\section*{Exchange of two detuned sites}

Two electrons on two tunnel-coupled sites have a singlet--triplet splitting that depends on the difference $e$ of the site energies. For a tunnel coupling $t\ll U-|e|$, with $U$ the cost of double occupation,
\begin{equation}
J\simeq\frac{2t^2}{U-e}+\frac{2t^2}{U+e}=\frac{4t^2U}{U^2-e^2}.
\label{result}
\end{equation}
The derivation solves the two-electron problem, expands the solution in $t$ and bounds the error.

\section*{1. Premises and conventions}

Each site $i=1,2$ has one orbital, and the two orbitals are orthonormal. The operator $c_{i\sigma}^\dagger$ creates an electron of spin $\sigma$ on site $i$; $n_{i\sigma}=c_{i\sigma}^\dagger c_{i\sigma}$ and $n_i=n_{i\uparrow}+n_{i\downarrow}$. The Hamiltonian is
\begin{equation}
H=\frac e2\,(n_2-n_1)-t\sum_\sigma\left(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma}\right)+U\sum_i n_{i\uparrow}n_{i\downarrow}.
\label{ham}
\end{equation}

\begin{itemize}
\item The site energies are $\varepsilon_1=-e/2$ and $\varepsilon_2=+e/2$, so $e=\varepsilon_2-\varepsilon_1$. A common part of the site energies shifts every two-electron level by the same constant and is dropped.
\item $t>0$ is the magnitude of the one-electron matrix element between the sites. At $e=0$ the one-electron levels are $\pm t$, so their splitting is $2t$.
\item $U>0$ and $|e|<U$, unless stated otherwise.
\item There is no magnetic field and no spin--orbit coupling.
\item $J=E_T-E_S$, with $E_S$ the lowest singlet energy and $E_T$ the triplet energy. Positive $J$ means that the singlet lies lower.
\item $(N_1,N_2)$ denotes the charge state with $N_i$ electrons on site $i$.
\end{itemize}

A repulsion $V n_1n_2$ between the sites needs no separate treatment. For two electrons, $n_1n_2$ is 1 in $(1,1)$ and 0 in $(2,0)$ and $(0,2)$, while $\sum_i n_{i\uparrow}n_{i\downarrow}$ is 0 and 1 respectively. Hence
\begin{equation}
V n_1n_2=V-V\sum_i n_{i\uparrow}n_{i\downarrow}.
\label{intersite}
\end{equation}
The first term is a constant. The second lowers the on-site repulsion by $V$. Below, $U$ denotes this net value: the energy of double occupation above $(1,1)$ at $e=0$ and $t=0$.

\section*{2. Two-electron states}

Two electrons in four spin orbitals have six states. Three are singlets:
\begin{equation}
\begin{aligned}
|S_{11}\rangle&=\tfrac1{\sqrt2}\left(c_{1\uparrow}^\dagger c_{2\downarrow}^\dagger-c_{1\downarrow}^\dagger c_{2\uparrow}^\dagger\right)|0\rangle,\\
|S_{20}\rangle&=c_{1\uparrow}^\dagger c_{1\downarrow}^\dagger|0\rangle,\qquad
|S_{02}\rangle=c_{2\uparrow}^\dagger c_{2\downarrow}^\dagger|0\rangle .
\end{aligned}
\label{singlets}
\end{equation}
Three are triplets, all in the charge state $(1,1)$:
\begin{equation}
\begin{aligned}
|T_0\rangle&=\tfrac1{\sqrt2}\left(c_{1\uparrow}^\dagger c_{2\downarrow}^\dagger+c_{1\downarrow}^\dagger c_{2\uparrow}^\dagger\right)|0\rangle,\\
|T_+\rangle&=c_{1\uparrow}^\dagger c_{2\uparrow}^\dagger|0\rangle,\qquad
|T_-\rangle=c_{1\downarrow}^\dagger c_{2\downarrow}^\dagger|0\rangle .
\end{aligned}
\label{triplets}
\end{equation}

The diagonal part of \eqref{ham} follows by counting. In $(1,1)$ the site energies cancel and no site is doubly occupied: energy $0$. In $(2,0)$ the energy is $2\varepsilon_1+U=U-e$. In $(0,2)$ it is $2\varepsilon_2+U=U+e$.

\section*{3. Action of tunnelling}

Write $K=\sum_\sigma(c_{1\sigma}^\dagger c_{2\sigma}+c_{2\sigma}^\dagger c_{1\sigma})$. The anticommutation rules give
\begin{equation}
[K,c_{1\sigma}^\dagger]=c_{2\sigma}^\dagger,\qquad
[K,c_{2\sigma}^\dagger]=c_{1\sigma}^\dagger,\qquad K|0\rangle=0.
\label{rule}
\end{equation}
So $K$ acts on a product of creation operators as a derivation: it replaces one operator at a time by its partner on the other site, in place, and sums the results. For the two terms of $|S_{11}\rangle$,
\begin{equation}
\begin{aligned}
K\,c_{1\uparrow}^\dagger c_{2\downarrow}^\dagger|0\rangle
&=c_{2\uparrow}^\dagger c_{2\downarrow}^\dagger|0\rangle+c_{1\uparrow}^\dagger c_{1\downarrow}^\dagger|0\rangle
=|S_{02}\rangle+|S_{20}\rangle,\\
K\,c_{1\downarrow}^\dagger c_{2\uparrow}^\dagger|0\rangle
&=c_{2\downarrow}^\dagger c_{2\uparrow}^\dagger|0\rangle+c_{1\downarrow}^\dagger c_{1\uparrow}^\dagger|0\rangle
=-|S_{02}\rangle-|S_{20}\rangle .
\end{aligned}
\label{hops}
\end{equation}
The minus signs come from reordering two anticommuting operators. The difference and the sum of the two lines give
\begin{equation}
K|S_{11}\rangle=\sqrt2\left(|S_{20}\rangle+|S_{02}\rangle\right),\qquad K|T_0\rangle=0.
\label{kaction}
\end{equation}
For $|T_\pm\rangle$ each replacement produces the square of a creation operator, which vanishes. All three triplets are therefore eigenstates of $H$ with
\begin{equation}
E_T=0
\label{et}
\end{equation}
for every $t$, $U$ and $e$. The factor $\sqrt2$ in \eqref{kaction} records that two spin configurations feed the same doubly occupied state with equal sign.

\section*{4. Singlet block and its secular equation}

In the order $|S_{11}\rangle,|S_{20}\rangle,|S_{02}\rangle$,
\begin{equation}
H_S=\begin{pmatrix}
0&-\sqrt2\,t&-\sqrt2\,t\\
-\sqrt2\,t&U-e&0\\
-\sqrt2\,t&0&U+e
\end{pmatrix}.
\label{block}
\end{equation}
Let $(a,b,c)$ be an eigenvector with eigenvalue $-J$, and look for $J>0$. The three rows read
\begin{equation}
\begin{aligned}
-Ja&=-\sqrt2\,t\,(b+c),\\
(U-e+J)\,b&=\sqrt2\,t\,a,\\
(U+e+J)\,c&=\sqrt2\,t\,a .
\end{aligned}
\label{rows}
\end{equation}
Since $|e|<U$ and $J>0$, both brackets are positive. Hence $a\neq0$, because $a=0$ would force $b=c=0$. Solve the last two rows for $b$ and $c$, insert them in the first and divide by $a$:
\begin{equation}
J=g(J),\qquad g(J)=\frac{2t^2}{U-e+J}+\frac{2t^2}{U+e+J}.
\label{secular}
\end{equation}
No approximation has entered. Over a common denominator,
\begin{equation}
J\left[(U+J)^2-e^2\right]=4t^2(U+J).
\label{cubic}
\end{equation}

\textbf{One negative level.} For $J\ge0$ the function $g$ falls strictly with $J$, so $J-g(J)$ rises strictly. It starts at $-g(0)<0$ and grows without bound. It therefore has a single positive root. $H_S$ has one negative eigenvalue, $E_S=-J$, and this is the lowest singlet. With \eqref{et}, the root $J$ of \eqref{secular} is the splitting $E_T-E_S$. It is positive: the singlet is the ground state.

\section*{5. Weak tunnelling}

Define the value of $g$ at zero argument,
\begin{equation}
J_0=g(0)=\frac{2t^2}{U-e}+\frac{2t^2}{U+e}
=2t^2\,\frac{(U+e)+(U-e)}{(U-e)(U+e)}=\frac{4t^2U}{U^2-e^2}.
\label{j0}
\end{equation}
This is the right-hand side of \eqref{result}. It remains to show that $J$ approaches $J_0$ and under which condition.

\textbf{Upper bound.} $g$ falls, so $J=g(J)<g(0)=J_0$.

\textbf{Lower bound.} From $J<J_0$ follows $J=g(J)>g(J_0)$. Let $\Delta=U-|e|$ be the smaller of the two excitation energies $D=U\mp e$. Each $D$ satisfies $D\ge\Delta$, so
\begin{equation}
D+J_0\le D\left(1+\frac{J_0}{\Delta}\right),
\qquad\text{hence}\qquad
J>g(J_0)\ge\frac{J_0}{1+J_0/\Delta}.
\label{lower}
\end{equation}

\textbf{Relative error.} With $1-1/(1+y)<y$ for $y>0$, and $J_0\le4t^2/\Delta$ because both denominators in \eqref{j0} are at least $\Delta$,
\begin{equation}
0<\frac{J_0-J}{J_0}<\frac{J_0}{\Delta}\le\frac{4t^2}{(U-|e|)^2}.
\label{bound}
\end{equation}
The relative error vanishes as $t/(U-|e|)\to0$. This proves \eqref{result}. The small parameter is set by the distance to the nearer charge transition, not by $U$ alone.

\textbf{Next order.} Expand $g$ to first order in its argument and put $J=J_0+O(t^4)$ in the correction:
\begin{equation}
J=J_0\,(1-w)+O(t^6),\qquad
w=\frac{2t^2}{(U-e)^2}+\frac{2t^2}{(U+e)^2}=\frac{4t^2(U^2+e^2)}{(U^2-e^2)^2}.
\label{next}
\end{equation}
At $e=0$, equation \eqref{cubic} reduces to $J(U+J)=4t^2$ after division by $U+J$, with positive root
\begin{equation}
J(0)=\tfrac12\left(\sqrt{U^2+16t^2}-U\right)=\frac{4t^2}{U}-\frac{16t^4}{U^3}+O(t^6).
\label{zero}
\end{equation}
This agrees with \eqref{next}, where $w=4t^2/U^2$ at $e=0$.

\section*{6. Why this is the splitting of the (1,1) state}

The rows \eqref{rows} give the ratios of the amplitudes. Define
\begin{equation}
A=\frac{b^2}{a^2}=\frac{2t^2}{(U-e+J)^2},\qquad
B=\frac{c^2}{a^2}=\frac{2t^2}{(U+e+J)^2}.
\label{weights}
\end{equation}
The normalised probabilities of the three charge states are
\begin{equation}
P_{11}=\frac1{1+A+B},\qquad P_{20}=\frac A{1+A+B},\qquad P_{02}=\frac B{1+A+B}.
\label{prob}
\end{equation}
Both $A$ and $B$ are below $2t^2/\Delta^2$. The probability of double occupation is thus below $4t^2/\Delta^2$, the same quantity that bounds the error in \eqref{bound}. For $t\ll\Delta$ the lowest singlet has mainly $(1,1)$ character, and the triplets have it entirely.

The four low levels are then labelled by spin alone. Let $\mathbf S_1,\mathbf S_2$ be spin-$\tfrac12$ operators in units of $\hbar$. From $(\mathbf S_1+\mathbf S_2)^2=\tfrac32+2\,\mathbf S_1\cdot\mathbf S_2$, the product $\mathbf S_1\cdot\mathbf S_2$ equals $\tfrac14$ in the triplet and $-\tfrac34$ in the singlet. The operator
\begin{equation}
H_{\rm spin}=J\left(\mathbf S_1\cdot\mathbf S_2-\tfrac14\right)
\label{spin}
\end{equation}
has the levels $0$ (three times) and $-J$, as found above.

\section*{7. Dependence on detuning}

Divide \eqref{j0} by its value at $e=0$:
\begin{equation}
\frac{J_0(e)}{J_0(0)}=\frac1{1-e^2/U^2},\qquad J_0(0)=\frac{4t^2}{U}.
\label{ratio}
\end{equation}
$J_0$ is even in $e$ and grows with $|e|$. Detuning lowers one excitation energy and raises the other by the same amount. The sum of reciprocals grows, since $1/D$ is convex. The slope is
\begin{equation}
\frac{dJ_0}{de}=\frac{8t^2Ue}{(U^2-e^2)^2},\qquad
\frac1{J_0}\frac{dJ_0}{de}=\frac{2e}{U^2-e^2}.
\label{slope}
\end{equation}
It vanishes at $e=0$. There a small shift $\delta e$ changes $J_0$ in second order, by $4t^2\,\delta e^2/U^3$.

\textbf{Slope and charge.} Differentiate \eqref{secular} with respect to $e$ at fixed $t$ and $U$, with $J'=dJ/de$:
\begin{equation}
J'=A(1-J')-B(1+J')
\quad\Rightarrow\quad
J'=\frac{A-B}{1+A+B}=P_{20}-P_{02}.
\label{charge}
\end{equation}
The mean occupation difference in the singlet is $\langle n_1-n_2\rangle=2(P_{20}-P_{02})=2J'$. In the triplets it is zero. A detuning-dependent splitting therefore comes with a charge difference between singlet and triplet. To order $t^2$, drop $J$ in the denominators of $A$ and $B$; then $A-B$ reproduces \eqref{slope}.

\textbf{At the charge transition.} $J_0$ diverges as $|e|\to U$, while $J$ does not. Put $e=U$ in \eqref{secular}, where the brackets of \eqref{rows} are still positive for $J>0$, and multiply by $J$:
\begin{equation}
J^2=2t^2+2t^2\,\frac{J}{2U+J}.
\label{anticross}
\end{equation}
The last fraction lies between 0 and 1, so $\sqrt2\,t<J<2t$. The divergence belongs to the expansion in $t$, whose condition $t\ll U-|e|$ is violated there.

The second-order $J_0$ is compared with the exact root $J$ of \eqref{secular} as the detuning $e$ grows towards $U$, for an assumed net repulsion $U=$ 45 meV and an assumed tunnel coupling $t=$ 1 meV. The two curves nearly coincide at small detuning. Close to the charge transition $J_0$ climbs steeply away from $J$, which stays below $2t$.

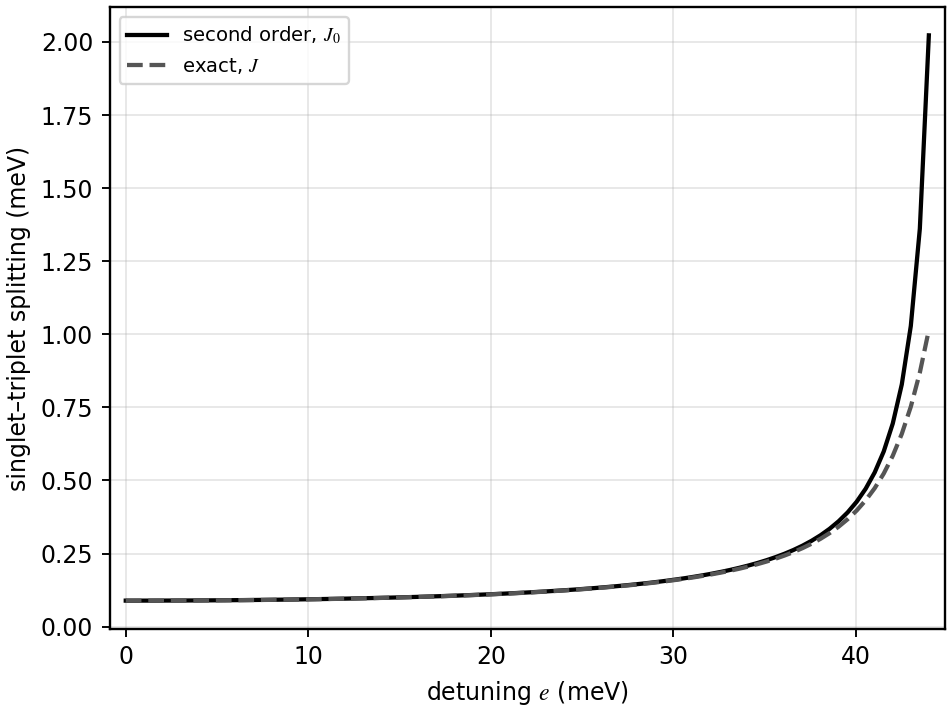

\section*{8. Detuning by an in-plane field}

Let the sites be two donors at $\mathbf R_1$ and $\mathbf R_2$, a distance $d$ apart in a plane, and let $q>0$ be the elementary charge. A uniform field $\mathbf F$ inside the crystal gives an electron the potential energy $q\,\mathbf F\cdot\mathbf r$, up to a constant. Premises: the mean position in orbital $i$ is $\mathbf R_i$, the zero-field site energies are equal, and $t$ and $U$ are held fixed as the field changes. The diagonal matrix elements of the potential energy then give
\begin{equation}
e=q\,\mathbf F\cdot(\mathbf R_2-\mathbf R_1)=qFd\cos\theta,
\label{field}
\end{equation}
with $\theta$ the angle between the field and the line from donor 1 to donor 2. Insert this in \eqref{j0}:
\begin{equation}
J_0(F)=\frac{4t^2U}{U^2-(qFd\cos\theta)^2}.
\label{jfield}
\end{equation}
Reversing the field leaves $J_0$ unchanged. A field perpendicular to the pair axis leaves it at $4t^2/U$.

\section*{9. Numerical illustration: a model P donor pair in Si}

Take a model pair with an assumed net repulsion $U=$ 45 meV and an assumed tunnel coupling $t=$ 1 meV. The given spacing is $d=$ 15 nm. The given gate field inside the crystal is $F=$ 1 mV/nm, in the plane and directed from donor 1 to donor 2, so $\theta=0$.

\textbf{Detuning.} Equation \eqref{field} gives $e=$ 15 meV. The excitation energies are $U-e=$ 30 meV for $(2,0)$ and $U+e=$ 60 meV for $(0,2)$. The small parameter is $t/(U-|e|)=$ 0.0333.

\textbf{Exchange.} The two terms of \eqref{j0} are 0.0667 meV through $(2,0)$ and 0.0333 meV through $(0,2)$. Their sum is $J_0=$ 0.1000 meV. Without the field it is $4t^2/U=$ 0.08889 meV, so the field raises $J_0$ by the factor 1.125.

\textbf{Slope.} Equation \eqref{slope} gives $dJ_0/de=$ 1.67 $\mu$eV per meV of detuning.

\textbf{Check of the expansion.} The lowest eigenvalue of \eqref{block} gives $J=$ 0.09972 meV. The relative error $(J_0-J)/J_0$ is 0.28 percent, below the limit $J_0/(U-|e|)=$ 0.33 percent from \eqref{bound}. For this model pair the second-order exchange at the given field is 0.100 meV.